\section*{Two-photon absorption and the ceiling on transmitted intensity}

\paragraph{Premises and conventions.}
A straight guide occupies $0\le z\le L$. Light of angular frequency $\omega$ and vacuum wavelength $\lambda=2\pi c/\omega$ travels towards $+z$ and carries the cycle-averaged power $P(z)$. The input $P_0=P(0)$ and the output $P(L)$ are taken just inside the end faces. All loss coefficients refer to power, not to field amplitude. The light is continuous unless a pulse is specified. Three premises define the model.
\begin{itemize}
\item[(A)] The light stays in one mode, whose transverse profile depends neither on $z$ nor on the power, and no light is reflected.
\item[(B)] Linear loss removes the power $aP$ per unit length. Two-photon absorption removes the power $bJ^2$ per unit volume of the core, where $J$ is the local intensity, and is absent outside the core. The coefficients $a>0$ and $b>0$ are constants.
\item[(C)] No other process removes or supplies power. Problem 6 relaxes this premise by admitting further losses.
\end{itemize}

\subsection*{Problem 1. The propagation equation}

(a) A transition across a band gap $E_g$ is to take its energy from photons alone. For which wavelengths can two photons bridge the gap while one cannot?

(b) The mode has the intensity profile $f(x,y)\ge0$. Define an effective area $A_{\mathrm{eff}}$ such that $I=P/A_{\mathrm{eff}}$ obeys an equation containing no parameters besides $a$ and $b$.

(c) Evaluate $A_{\mathrm{eff}}$ for a rectangular core of width $w$ and height $d$, centred on the axis, with the model profile $f=\cos^2(\pi x/w)\cos^2(\pi y/d)$ inside the core and $f=0$ outside.

\paragraph{Solution.}
(a) Energy conservation requires $\hbar\omega<E_g\le2\hbar\omega$. With $\hbar\omega=2\pi\hbar c/\lambda$ this becomes
\begin{equation}
\lambda_g<\lambda\le2\lambda_g,\qquad \lambda_g=\frac{2\pi\hbar c}{E_g}.
\label{eq:window}
\end{equation}

(b) The local intensity must integrate to $P$ over the cross-section, so $J=Pf/\int f\,dA$. By premise (A) this form holds at every $z$. The power balance of a slice of thickness $dz$ is then
\begin{equation}
\frac{dP}{dz}=-aP-b\int_{\mathrm{core}}J^2\,dA=-aP-\frac{bP^2}{A_{\mathrm{eff}}},
\qquad
A_{\mathrm{eff}}=\frac{\left(\int f\,dA\right)^2}{\int_{\mathrm{core}}f^2\,dA}.
\label{eq:area}
\end{equation}
Division by $A_{\mathrm{eff}}$ gives the propagation equation
\begin{equation}
\frac{dI}{dz}=-aI-bI^2 .
\label{eq:ode}
\end{equation}
From here on, intensity means $I=P/A_{\mathrm{eff}}$, and $I_0=P_0/A_{\mathrm{eff}}$ is its input value.

(c) Over the width of the core the mean of $\cos^2$ is $1/2$ and the mean of $\cos^4$ is $3/8$, and the same holds over its height. Hence $\int f\,dA=wd/4$ and $\int f^2\,dA=9wd/64$, which gives
\begin{equation}
A_{\mathrm{eff}}=\frac{4}{9}\,wd .
\label{eq:rect}
\end{equation}
The local intensity on the axis is $4P/(wd)=16I/9$.

\subsection*{Problem 2. The transmitted intensity}

(a) Solve Eq.~\eqref{eq:ode} for $I(0)=I_0>0$.

(b) Find the limits of the effective length that appears in the solution.

(c) Show how $a$ and $b$ follow from the transmission $T=I(L)/I_0$, given as a function of $I_0$.

\paragraph{Solution.}
(a) The function $I=0$ solves Eq.~\eqref{eq:ode}. By the uniqueness theorem for differential equations with a smooth right-hand side, a solution that starts at $I_0>0$ cannot reach zero at finite $z$. We may therefore introduce $u=1/I$, for which
\begin{equation}
\frac{du}{dz}=-\frac{1}{I^2}\frac{dI}{dz}=au+b .
\label{eq:linear}
\end{equation}
This equation is linear. The integrating factor $e^{-az}$ turns it into $d(ue^{-az})/dz=be^{-az}$, and integration from $0$ to $z$ yields
\begin{equation}
\frac{e^{-az}}{I(z)}=\frac{1}{I_0}+b\,\ell(z),\qquad
\ell(z)=\int_0^z e^{-az'}\,dz'=\frac{1-e^{-az}}{a}.
\label{eq:profile}
\end{equation}
At the end of the guide, with $L_{\mathrm{eff}}=\ell(L)$,
\begin{equation}
I(L)=\frac{I_0\,e^{-aL}}{1+bI_0L_{\mathrm{eff}}},\qquad
L_{\mathrm{eff}}=\frac{1-e^{-aL}}{a}.
\label{eq:out}
\end{equation}

(b) The integrand of $\ell$ is below 1 for $z'>0$, so $L_{\mathrm{eff}}<L$, and the closed form shows that $L_{\mathrm{eff}}<1/a$. For $a\to0$ at fixed $L$ the effective length tends to $L$, and the output tends to $I_0/(1+bI_0L)$. For $L\to\infty$ at fixed $a$ the effective length tends to $1/a$.

(c) Equation~\eqref{eq:out} gives
\begin{equation}
\frac{1}{T}=e^{aL}+e^{aL}\,bL_{\mathrm{eff}}\,I_0 .
\label{eq:inverse}
\end{equation}
The inverse transmission is thus a straight line in $I_0$, with intercept $Y=e^{aL}$ and slope $m=YbL_{\mathrm{eff}}$. The intercept fixes $a=(\ln Y)/L$ and with it $L_{\mathrm{eff}}$. The slope then fixes $b=m/(YL_{\mathrm{eff}})$.

\subsection*{Problem 3. The ceiling}

(a) Prove that the output has a least upper bound $I_{\max}$ with respect to the input, and find it.

(b) Which input brings the output to a fraction $q$ of this bound? How does a small relative change of the input appear at the output?

(c) How does $I_{\max}$ depend on $a$ and $L$? For which lengths can the guide deliver a prescribed intensity $I_t$?

\paragraph{Solution.}
(a) Define the saturation intensity $I_s$ and the reduced input $s$ by
\begin{equation}
I_s=\frac{1}{bL_{\mathrm{eff}}},\qquad s=\frac{I_0}{I_s}.
\label{eq:sat}
\end{equation}
Equation~\eqref{eq:out} then reads
\begin{equation}
I(L)=I_{\max}\,\frac{s}{1+s},
\label{eq:reduced}
\end{equation}
where
\begin{equation}
\boxed{\,I_{\max}=\frac{e^{-aL}}{bL_{\mathrm{eff}}}=\frac{a}{b\,(e^{aL}-1)}\,}
\label{eq:ceiling}
\end{equation}
contains no reference to the input. The difference $I_{\max}-I(L)=I_{\max}/(1+s)$ is positive for every finite input and tends to zero as $s\to\infty$. Hence $I_{\max}$ is the least upper bound: the output approaches it from below and does not attain it. Comparison with Eq.~\eqref{eq:inverse} shows that the slope found in Problem 2(c) is $m=1/I_{\max}$. The corresponding powers are $P_s=A_{\mathrm{eff}}I_s$ and $P_{\max}=A_{\mathrm{eff}}I_{\max}$.

(b) Setting $s/(1+s)=q$ with $0<q<1$ gives
\begin{equation}
I_0=\frac{q}{1-q}\,I_s .
\label{eq:fraction}
\end{equation}
At $I_0=I_s$ the output is half of the ceiling, and the transmission is half of its low-power value $e^{-aL}$. Logarithmic differentiation of Eq.~\eqref{eq:reduced} gives
\begin{equation}
\frac{d\ln I(L)}{d\ln I_0}=\frac{1}{1+s}=1-q .
\label{eq:slope}
\end{equation}
The output therefore rises monotonically with the input, and to first order a relative change of the input reaches the output multiplied by $1-q$.

(c) The reciprocal of the ceiling can be written as
\begin{equation}
\frac{1}{I_{\max}}=b\int_0^L e^{az}\,dz .
\label{eq:recip}
\end{equation}
The integral grows with both $a$ and $L$, so the ceiling falls when either is increased. The integral also exceeds $L$, so $I_{\max}<1/(bL)$, and this value is the limit for $a\to0$. The intensity $I_t$ can be delivered if and only if $I_t<I_{\max}$. Solving this inequality for the length gives
\begin{equation}
L<L_t=\frac{1}{a}\ln\left(1+\frac{a}{bI_t}\right).
\label{eq:length}
\end{equation}

\subsection*{Problem 4. Where the power goes}

(a) Find the fractions $\eta_1$ and $\eta_2$ of the input power that are removed by linear loss and by two-photon absorption, and their limits for a strong input.

(b) Find the depth $z_{1/2}$ at which the intensity has fallen to $I_0/2$, for a guide longer than this depth.

\paragraph{Solution.}
(a) Since $d\ell/dz=e^{-az}$, Eq.~\eqref{eq:profile} expresses the intensity as a derivative:
\begin{equation}
I(z)=\frac{I_0\,d\ell/dz}{1+bI_0\ell}=\frac{1}{b}\frac{d}{dz}\ln\left[1+bI_0\,\ell(z)\right].
\label{eq:logform}
\end{equation}
Its integral over the guide is $\ln(1+s)/b$. Linear loss removes $a$ times this amount. Dividing by $I_0$ and using $bI_0=s/L_{\mathrm{eff}}$ and $aL_{\mathrm{eff}}=1-e^{-aL}$, we find
\begin{equation}
\eta_1=\left(1-e^{-aL}\right)\frac{\ln(1+s)}{s}.
\label{eq:eta1}
\end{equation}
Integration of Eq.~\eqref{eq:ode} from $0$ to $L$ gives the balance $T+\eta_1+\eta_2=1$, so that
\begin{equation}
\eta_2=\frac{b}{I_0}\int_0^L I^2\,dz=1-T-\eta_1,\qquad T=\frac{e^{-aL}}{1+s}.
\label{eq:eta2}
\end{equation}
For $s\to\infty$ both $T$ and $\eta_1$ tend to zero, and $\eta_2$ tends to 1.

(b) With $I=I_0/2$, Eq.~\eqref{eq:profile} becomes $2e^{-az}=1+bI_0(1-e^{-az})/a$. This is linear in $e^{-az}$, and its solution is
\begin{equation}
z_{1/2}=\frac{1}{a}\ln\left(1+\frac{a}{a+bI_0}\right).
\label{eq:half}
\end{equation}
For $I_0\to\infty$ the product $bI_0z_{1/2}$ tends to 1. Half of a strong input is therefore lost within an entrance section whose length shrinks as $1/(bI_0)$.

\subsection*{Problem 5. A pulse}

A pulse enters with the intensity $I_0(t)=I_p\,\mathrm{sech}^2(t/t_0)$. Assume that its envelope travels at the group velocity without dispersion and that the absorption follows the instantaneous intensity. Find the shape, the full width at half maximum and the energy of the output pulse. Is the output energy bounded as $I_p$ grows?

\paragraph{Solution.}
Let $t$ be the time in the frame that moves with the envelope. Under the stated assumptions each slice of fixed $t$ obeys Eq.~\eqref{eq:ode} separately. With $s_p=I_p/I_s$ and $\theta=t/t_0$, Eq.~\eqref{eq:reduced} gives
\begin{equation}
I(L,t)=I_{\max}\,\frac{s_p}{\cosh^2\theta+s_p},
\label{eq:pulse}
\end{equation}
which lies below $I_{\max}$ at every instant. The output is at half of its peak where $\cosh^2\theta+s_p=2(1+s_p)$, that is, where $\sinh^2\theta=1+s_p$. The input is at half of its peak where $\sinh^2\theta=1$. The full widths are therefore
\begin{equation}
\Delta t_{\mathrm{in}}=2t_0\operatorname{arsinh}1,\qquad
\Delta t_{\mathrm{out}}=2t_0\operatorname{arsinh}\sqrt{1+s_p}.
\label{eq:width}
\end{equation}
The input energy is $E_{\mathrm{in}}=2A_{\mathrm{eff}}I_pt_0$. For the output energy substitute $v=\tanh\theta$, with $dv=d\theta/\cosh^2\theta$ and $1/\cosh^2\theta=1-v^2$:
\begin{equation}
E_{\mathrm{out}}=P_{\max}t_0\int_{-1}^{1}\frac{s_p\,dv}{1+s_p-s_pv^2}
=2P_{\max}t_0\sqrt{\frac{s_p}{1+s_p}}\,\operatorname{arsinh}\sqrt{s_p}.
\label{eq:energy}
\end{equation}
The last step uses $\operatorname{artanh}\sqrt{s_p/(1+s_p)}=\operatorname{arsinh}\sqrt{s_p}$. For $s_p\to\infty$ the energy behaves as $P_{\max}t_0\ln(4s_p)$ and is unbounded. The ceiling limits the instantaneous intensity, while the energy keeps growing because the output pulse widens.

\subsection*{Problem 6. Further losses and free carriers}

(a) Replace premise (C) by an additional loss coefficient $g(z)\ge0$, which may depend on the light in any way. Show that $I_{\max}$ remains an upper bound.

(b) Let each two-photon event create one electron--hole pair. Assume that the pairs spread uniformly over the core cross-section of Problem 1(c), do not move along $z$, recombine with a constant lifetime $\tau$, and absorb with a cross-section $\sigma$ per pair without creating further pairs. Find the ceiling for continuous light in the steady state.

\paragraph{Solution.}
(a) The propagation equation becomes $dI/dz=-aI-bI^2-gI$, and $u=1/I$ obeys
\begin{equation}
\frac{d}{dz}\left(ue^{-az}\right)=(b+gu)\,e^{-az}\ge be^{-az}.
\label{eq:compare}
\end{equation}
Integration gives $e^{-aL}/I(L)\ge1/I_0+bL_{\mathrm{eff}}$. The output is thus at most the value in Eq.~\eqref{eq:out}, which is below $I_{\max}$.

(b) Two-photon absorption removes the power $bI^2A_{\mathrm{eff}}$ per unit length, and each pair takes the energy $2\hbar\omega$. For a pair density $N$, recombination removes $Nwd/\tau$ pairs per unit length and time. Equating generation and recombination, and using Eq.~\eqref{eq:rect}, gives
\begin{equation}
g=\sigma N=\kappa I^2,\qquad
\kappa=\frac{\sigma\tau b}{2\hbar\omega}\,\frac{A_{\mathrm{eff}}}{wd}=\frac{2\sigma\tau b}{9\hbar\omega}.
\label{eq:kappa}
\end{equation}
Now $du/dz=au+b+\kappa/u$, and separation of variables yields
\begin{equation}
G\!\left(\frac{1}{I(L)}\right)=L+G\!\left(\frac{1}{I_0}\right),\qquad
G(u)=\int_0^u\frac{u'\,du'}{au'^2+bu'+\kappa}.
\label{eq:implicit}
\end{equation}
The function $G$ starts at $G(0)=0$ and increases strictly. It is unbounded, because its integrand behaves as $1/(au')$ at large $u'$. As $I_0$ grows, the right-hand side of the first equation falls towards $L$. The output therefore rises towards a new ceiling $I_c$, the unique root of
\begin{equation}
G(1/I_c)=L .
\label{eq:carrier}
\end{equation}
To evaluate $G$, write the numerator as $[(2au'+b)-b]/(2a)$. For $4a\kappa>b^2$, with $D=\sqrt{4a\kappa-b^2}$, the result is
\begin{equation}
G(u)=\frac{1}{2a}\ln\left(1+\frac{au^2+bu}{\kappa}\right)
-\frac{b}{aD}\left[\arctan\frac{2au+b}{D}-\arctan\frac{b}{D}\right].
\label{eq:G}
\end{equation}
Dropping $\kappa$ from the denominator in Eq.~\eqref{eq:implicit} enlarges the integrand, so $G(u)<a^{-1}\ln(1+au/b)$. At $u=1/I_c$ this inequality gives $I_c<I_{\max}$: the carriers lower the ceiling.

\subsection*{Problem 7. A germanium-on-silicon guide}

A germanium core on silicon, of length $L=1$~cm, carries light of wavelength $\lambda=2.5~\mu\mathrm{m}$. The compiled fundamental gaps at 300~K are 0.66~eV for germanium and 1.12~eV for silicon (listed by Wing 2021). The compiled direct gap of germanium at room temperature is 0.8~eV (listed by Waroquiers 2013).

Describe the guide by the profile of Problem 1(c) with the assumed model parameters $w=3~\mu\mathrm{m}$, $d=1.5~\mu\mathrm{m}$, $a=0.5~\mathrm{cm}^{-1}$ and $b=50$~cm/GW. The results of parts (b) to (e) belong to this model guide.

(a) Decide in which of the two materials two photons can bridge the gap.

(b) Under premises (A) to (C), find the ceiling on the output intensity and power, and the input needed to reach the fraction $q=0.9$ of it. Can the guide deliver 0.5~W?

(c) Tabulate the output and the power budget for inputs of 0.01, 0.1, 1 and 10~W.

(d) Find the output of a pulse as in Problem 5 with peak power 10~W and $t_0=1$~ps, without carrier loss.

(e) Find the ceiling for continuous light with the assumed carrier parameters $\tau=1$~ns and $\sigma=0.01~\mathrm{nm}^2$.

\paragraph{Solution.}
(a) The photon energy is $\hbar\omega=0.496$~eV, and two photons carry 0.992~eV. For the fundamental gap of germanium, Eq.~\eqref{eq:window} gives the window from 1.88 to $3.76~\mu\mathrm{m}$, which contains the working wavelength. Two photons also bridge the direct gap of germanium, since the limit for that gap is $3.10~\mu\mathrm{m}$. For silicon the two-photon limit is $2.21~\mu\mathrm{m}$, which is shorter than the working wavelength. One photon thus bridges neither material's gap, and two photons bridge that of germanium but not that of silicon. This agrees with premise (B), which confines two-photon absorption to the core.

(b) Equations~\eqref{eq:rect} and \eqref{eq:out} give $A_{\mathrm{eff}}=2~\mu\mathrm{m}^2$ and $L_{\mathrm{eff}}=0.787$~cm, and the low-power transmission is $e^{-aL}=0.607$. By Eq.~\eqref{eq:sat}, $I_s=25.4~\mathrm{MW/cm^2}$ and $P_s=508$~mW. The ceiling of Eq.~\eqref{eq:ceiling} is
\begin{equation}
I_{\max}=15.4~\mathrm{MW/cm^2},\qquad
P_{\max}=308~\mathrm{mW}.
\label{eq:numbers}
\end{equation}
Removing the linear loss would raise it to $A_{\mathrm{eff}}/(bL)=400$~mW. By Eq.~\eqref{eq:fraction}, reaching the fraction 0.9 of $P_{\max}$ takes an input of 4.57~W. The target of 0.5~W exceeds $P_{\max}$, so no input delivers it. By Eq.~\eqref{eq:length}, the guide would have to be shorter than $L_t=6.73$~mm.

(c) With $s=P_0/P_s$, Eqs.~\eqref{eq:reduced}, \eqref{eq:eta1} and \eqref{eq:eta2} give the following values.
\begin{center}
\begin{tabular}{cccccc}
\hline
$P_0$ (W) & $s$ & $P(L)$ (mW) & $T$ (\%) & $\eta_1$ (\%) & $\eta_2$ (\%)\\
\hline
0.01 & 0.0197 & 5.95 & 59.5 & 39.0 & 1.6\\
0.1 & 0.197 & 50.7 & 50.7 & 35.9 & 13.4\\
1 & 1.97 & 204 & 20.4 & 21.8 & 57.8\\
10 & 19.7 & 293 & 2.9 & 6.1 & 91.0\\
\hline
\end{tabular}
\end{center}
Linear loss removes more power than two-photon absorption in the first two rows, and less in the last two. Raising the input from 1 to 10~W multiplies the output by 1.44. At 10~W, Eq.~\eqref{eq:half} shows that half of the input is lost within the first 0.388~mm.

(d) The reduced peak input is $s_p=19.7$, so the output peak is 293~mW, as in the last row of the table. By Eq.~\eqref{eq:width} the pulse widens from 1.76 to 4.44~ps. Of the input energy of 20~pJ, Eq.~\eqref{eq:energy} leaves 1.32~pJ at the output.

(e) Equation~\eqref{eq:kappa} gives $\kappa=0.0140~\mathrm{cm^3/MW^2}$. The ratio $4a\kappa/b^2=11.2$ exceeds 1, so Eq.~\eqref{eq:G} applies. Solving Eq.~\eqref{eq:carrier} numerically yields
\begin{equation}
I_c=3.76~\mathrm{MW/cm^2},\qquad
P_c=A_{\mathrm{eff}}I_c=75.1~\mathrm{mW}.
\label{eq:carriernumbers}
\end{equation}
With these carrier parameters the continuous output saturates at the fraction 0.244 of the two-photon ceiling. By Problem 6(a), the output of the model guide stays below $P_{\max}=308$~mW for every input power and for every choice of $\tau$ and $\sigma$.

The output levels off as the input grows, at $P_{\max}$ under two-photon absorption and at the lower value $P_c$ once carriers with $\tau=1$~ns and $\sigma=0.01~\mathrm{nm}^2$ are included. The figure shows both cases, from Eqs.~\eqref{eq:reduced} and \eqref{eq:implicit}, for continuous light in the model guide of length $L=1$~cm. At low power both curves follow the line $P_0e^{-aL}$ of linear loss alone, which crosses $P_{\max}$ at the input $P_s=508$~mW.

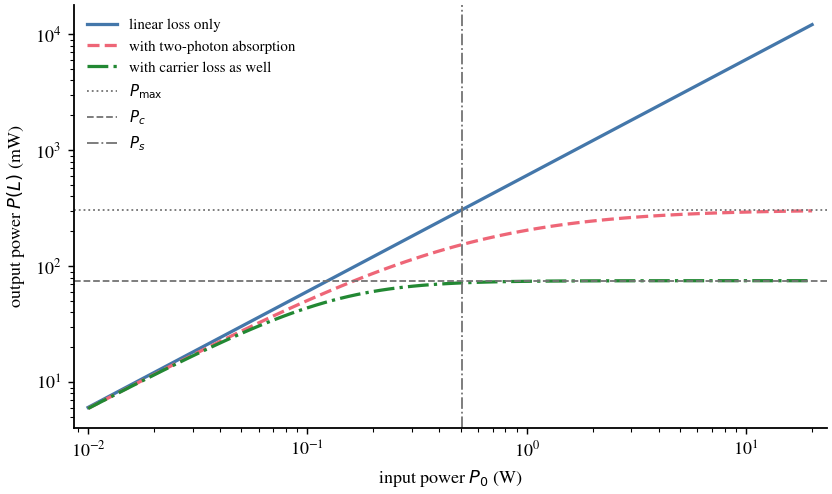

